Dear colleague,

The mechanical angle of an ideal staggered vertical-comb scanner is limited by sideways snap-in of the fingers. For side gap g, torsional stiffness kt and lateral stiffness ky, the centred state is stable if and only if

θ < θc, with θc = g √(ky / (2 kt)).

At fixed g, kt and ky, this angle contains neither the number of fingers, nor their length, nor the permittivity of the gap. Here is the derivation, starting from its premises.

1. PREMISES AND CONVENTIONS

(a) The mirror has two degrees of freedom: a rotation θ about the torsion axis, in radians, and a rigid translation y along that axis. All other motions, including in-plane rotation and bending of the fingers, are held rigid. The suspension is linear and uncoupled, with elastic energy ½ kt θ² + ½ ky y². Thus kt is in N·m per radian and ky in N/m.

(b) The fingers point away from the torsion axis, so their side faces are perpendicular to it. There are N moving fingers, each between two fixed fingers. At y = 0 both side gaps equal g. A displacement y changes them to g − y and g + y, with |y| < g.

(c) One comb set is energised, and it pulls towards positive θ. The side gaps have permittivity ε. The field is that of parallel plates, confined to the overlapping parts of the faces. Any other capacitance in the device is constant.

(d) At θ = 0 the overlap is zero: the lower edges of the moving fingers and the upper edges of the fixed fingers lie in one plane through the torsion axis. The moving fingers extend from radius r1 to radius r2, with ends that follow arcs about the axis. The fixed fingers cover the same radii. All fingers have height h.

(e) The voltage V is fixed while stability is tested. An equilibrium is called stable if it is a strict local minimum of the total energy, source included.

2. OVERLAP AND CAPACITANCE

After a rotation θ, the overlap of two neighbouring faces is the part of a ring between radii r1 and r2 that spans the angle θ. Its area is

A(θ) = ∫ from r1 to r2 of θ r dr = a θ, with a = ½ (r2² − r1²).   (1)

This holds for 0 ≤ θ < π/2 as long as r2 sin θ < h. A point of this region lies no deeper than r2 sin θ below the top of the fixed finger, and no higher than r2 sin θ above the lower edge of the moving finger. Under the stated condition neither finger ends inside the region.

Each moving finger forms two capacitors in parallel, one on each side. Their sum over N fingers is

C(θ, y) = N ε a θ [1/(g − y) + 1/(g + y)] = 2 N ε a θ g / (g² − y²).   (2)

The translation y is normal to the faces, so it changes the gaps and leaves the overlap area alone.

3. ENERGY AT FIXED VOLTAGE

If the capacitance changes by dC at fixed V, the charge changes by V dC. The source gives up the energy V² dC, while the stored field energy rises by ½ V² dC. The energy of source and field together therefore changes by −½ V² dC. Apart from a constant, the total energy is

U(θ, y) = ½ kt θ² + ½ ky y² − N ε a θ g V² / (g² − y²).   (3)

4. THE CENTRED EQUILIBRIUM

The lateral derivative of (3) is

∂U/∂y = ky y − 2 N ε a θ g V² y / (g² − y²)².

It vanishes at y = 0 for every θ, because the attractions on the two sides of each finger cancel there. The angular derivative at y = 0 is

∂U/∂θ = kt θ − N ε a V² / g.

Setting it to zero gives the static scan curve,

kt θ = N ε a V² / g.   (4)

The electrostatic torque does not depend on θ, because the overlap area grows linearly. The angle is therefore proportional to V².

5. STABILITY OF THE CENTRED EQUILIBRIUM

Three second derivatives decide. At y = 0 they are as follows.

Rotation: ∂²U/∂θ² = kt. The electrical term is linear in θ and contributes nothing. This derivative is positive.

Mixed: ∂²U/∂θ∂y = 0. The capacitance is even in y, so its slope in y vanishes at the centre for every θ.

Translation: for small y,

g / (g² − y²) = (1/g)(1 + y²/g² + …),

so the electrical energy contains the term −N ε a θ V² y² / g³. Differentiating twice gives

∂²U/∂y² = ky − 2 N ε a θ V² / g³.   (5)

The electrical part of (5) is a negative spring. It is proportional to the overlap a θ and to V², and both grow along the scan.

Now use (4) to eliminate the voltage. It gives N ε a V² = kt θ g, and (5) becomes

∂²U/∂y² = ky − 2 kt θ² / g².   (6)

The matrix of second derivatives is diagonal, with entries kt and (6). Both are positive if

θ² < ky g² / (2 kt),

which is θ < θc with

θc = g √(ky / (2 kt)).   (7)

Above θc the entry (6) is negative, and the centred equilibrium is a saddle. At θ = θc the second derivatives do not decide, and Section 6 settles that case.

The cancellation has a simple origin. The torque in (4) and the negative spring in (5) contain the same product N ε a V². Once the torque has to balance kt θ, this product is fixed by the angle, whatever combination of fingers, permittivity and voltage supplies it.

The limit can also be read as an energy balance. Squaring (7) gives

½ kt θc² = ½ · (½ ky g²).

At the limit, the energy stored in the torsion springs is half the elastic energy needed to displace the mirror sideways by one full gap.

6. WHAT HAPPENS AT THE LIMIT AND JUST BELOW IT

Let θ0 denote the centred equilibrium angle (4) at the applied voltage, and write y = g u with |u| < 1. With N ε a V² = kt θ0 g, the energy (3) reads

U = ½ kt θ² + ½ ky g² u² − kt θ0 θ / (1 − u²).

For fixed u this is a parabola in θ that opens upwards. Its minimum lies at

θ = θ0 / (1 − u²).   (8)

Inserting (8) gives the energy along the lateral path on which the angle has relaxed:

W(u) = ½ ky g² u² − ½ kt θ0² / (1 − u²)².   (9)

Since 1/(1 − u²)² = 1 + 2u² + 3u⁴ + …, the expansion about the centre is

W(u) = −½ kt θ0² + (½ ky g² − kt θ0²) u² − (3/2) kt θ0² u⁴ − …

The coefficient of u² changes sign at θ0 = θc, in agreement with (7). At that point the u⁴ term is the leading one, and it is negative. The energy falls to both sides, so the centred state is not a minimum at θ0 = θc. This proves the strict inequality in the stated result.

Now set ρ = θ0/θc, which means kt θ0² = ½ ρ² ky g². The slope of (9) is

dW/du = ky g² u [1 − ρ² / (1 − u²)³].   (10)

For ρ < 1 the bracket vanishes at (1 − u²)³ = ρ², hence at the lateral displacements ±yb with

yb = g √(1 − ρ^(2/3)).   (11)

Between the centre and yb the energy rises outwards; beyond yb it falls. The points ±yb are the tops of two barriers, one on each side. They move to the centre as ρ approaches 1. For ρ ≥ 1 the bracket in (10) is negative at every u ≠ 0, so there is no off-centre equilibrium within the linear overlap range.

For the barrier height, write s = ρ^(2/3), so that 1 − u² = s at the top and ρ² = s³. Then

ΔU = W(yb/g) − W(0)
= ½ ky g² [(1 − s) − ½ s³ (1/s² − 1)]
= ½ ky g² [1 − (3/2) s + ½ s³]
= ¼ ky g² (1 − s)² (2 + s).   (12)

By (8), the angle at the barrier top is θ0/s = θc ρ^(1/3), which is smaller than θc. The relaxed path from the centre to the barrier therefore stays inside the linear overlap range whenever that range reaches θc.

The plot below shows the relaxed energy (9), measured from its value at the centre and in units of ½ ky g², for three fixed values of ρ; in this scaling no other parameter remains. As ρ rises towards 1, the two barriers become lower and move towards the centre. At ρ = 1 they have vanished, and the energy falls to both sides.

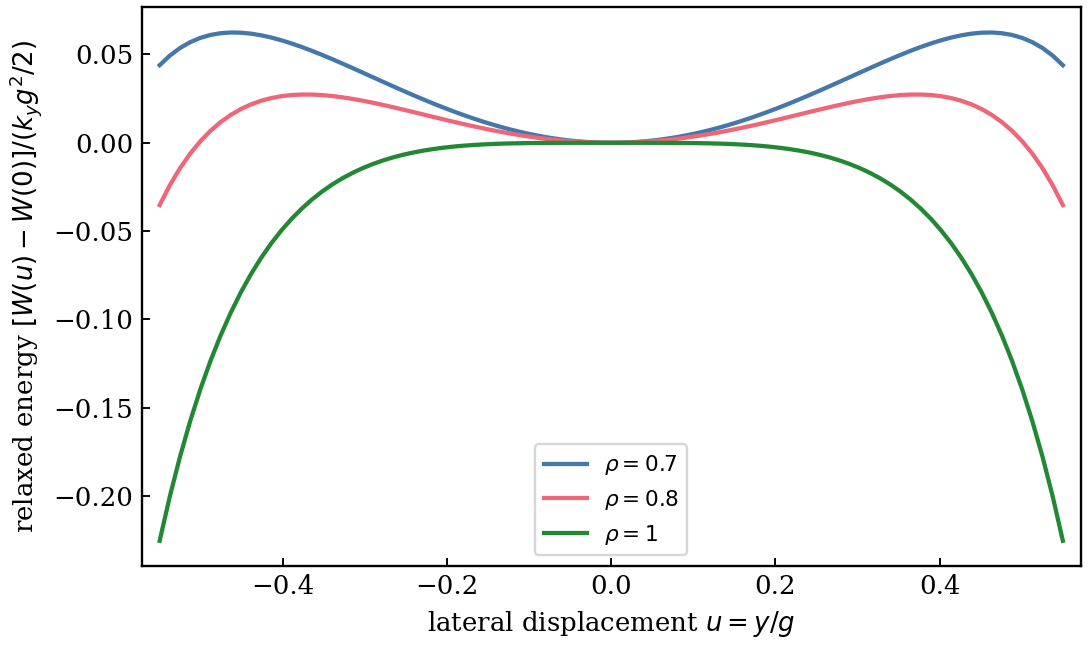

7. TWO CHANGES OF PREMISE

Fixed charge. Suppose that the comb, together with a constant parallel capacitance Cp, is isolated with charge Q. The energy is now

UQ = ½ kt θ² + ½ ky y² + Q² / (2 Ct), with Ct = Cp + C(θ, y).

At y = 0 the slope of C in y vanishes. The electrical part of ∂²UQ/∂y² is then −(Q²/(2 Ct²)) ∂²C/∂y². With V = Q/Ct, this equals −½ V² ∂²C/∂y², the same negative spring as in (5). The torque is also ½ V² ∂C/∂θ, as in (4). Eliminating V again gives (6). The mixed derivative still vanishes at y = 0, and the rotational one is

∂²UQ/∂θ² = kt + Q² (∂C/∂θ)² / Ct³ > 0.

Charge control therefore leaves the angle limit (7) unchanged.

Initial overlap. Suppose that the overlap area is a (θ + θi) with θi > 0, so that the comb is already engaged at rest. The torque still obeys (4), because the slope of the area is unchanged. The negative spring is proportional to the area itself, and (6) changes to

∂²U/∂y² = ky − 2 kt θ (θ + θi) / g².

The limit follows from θ (θ + θi) = θc², whose positive root is

θ = √(θc² + θi²/4) − θi/2.   (13)

This is smaller than θc. The parameter θi is the initial overlap area divided by a, so it carries the finger geometry into the limit. Independence of finger length thus rests on the premise of zero initial overlap.

8. VOLTAGE AT THE LIMIT

Setting θ = θc in (4) gives

Vc = √(kt θc g / (N ε a)).   (14)

Finger number, finger length and permittivity enter here. More fingers let the scanner reach the limiting angle at a lower voltage, and the angle itself stays where it was. At fixed kt, a larger limiting angle requires a larger product g √ky. Since (4) gives V² proportional to θ, operation at θ = ρ θc requires V = Vc √ρ. By (6), the lateral stiffness that remains there is ky (1 − ρ²).

9. NUMERICAL ILLUSTRATION

Take a model of a polysilicon scanner with side gaps g = 2 µm and vacuum permittivity in the gaps. The other parameters are assumed:

torsional stiffness kt = 10⁻⁸ N·m per radian,
lateral stiffness ky = 40 N/m,
number of moving fingers N = 50,
finger radii r1 = 50 µm and r2 = 150 µm,
finger height h = 20 µm.

Equation (7) gives the limiting mechanical angle

θc = g √(ky / (2 kt)) = 0.0894 rad = 5.12 degrees.

The deepest engagement at this angle is r2 sin θc = 13.4 µm. It is smaller than h, so the linear overlap (1) holds up to the limit.

From (1), a = 10000 µm². Equation (14) then gives Vc = 20.1 V. With twice as many fingers and the same suspension, the voltage at the limit would be 14.2 V, at the same angle θc.

For an operating point at the chosen fraction ρ = 0.8 of the limit, the model gives:

angle: 4.10 degrees,
voltage: 18.0 V,
remaining lateral stiffness: 14.4 N/m,
distance from the centre to the barrier top, from (11): 0.744 µm,
barrier height, from (12): 2.19 × 10⁻¹² J.

For this model scanner, the static scan is laterally stable below 5.12 degrees of mechanical rotation.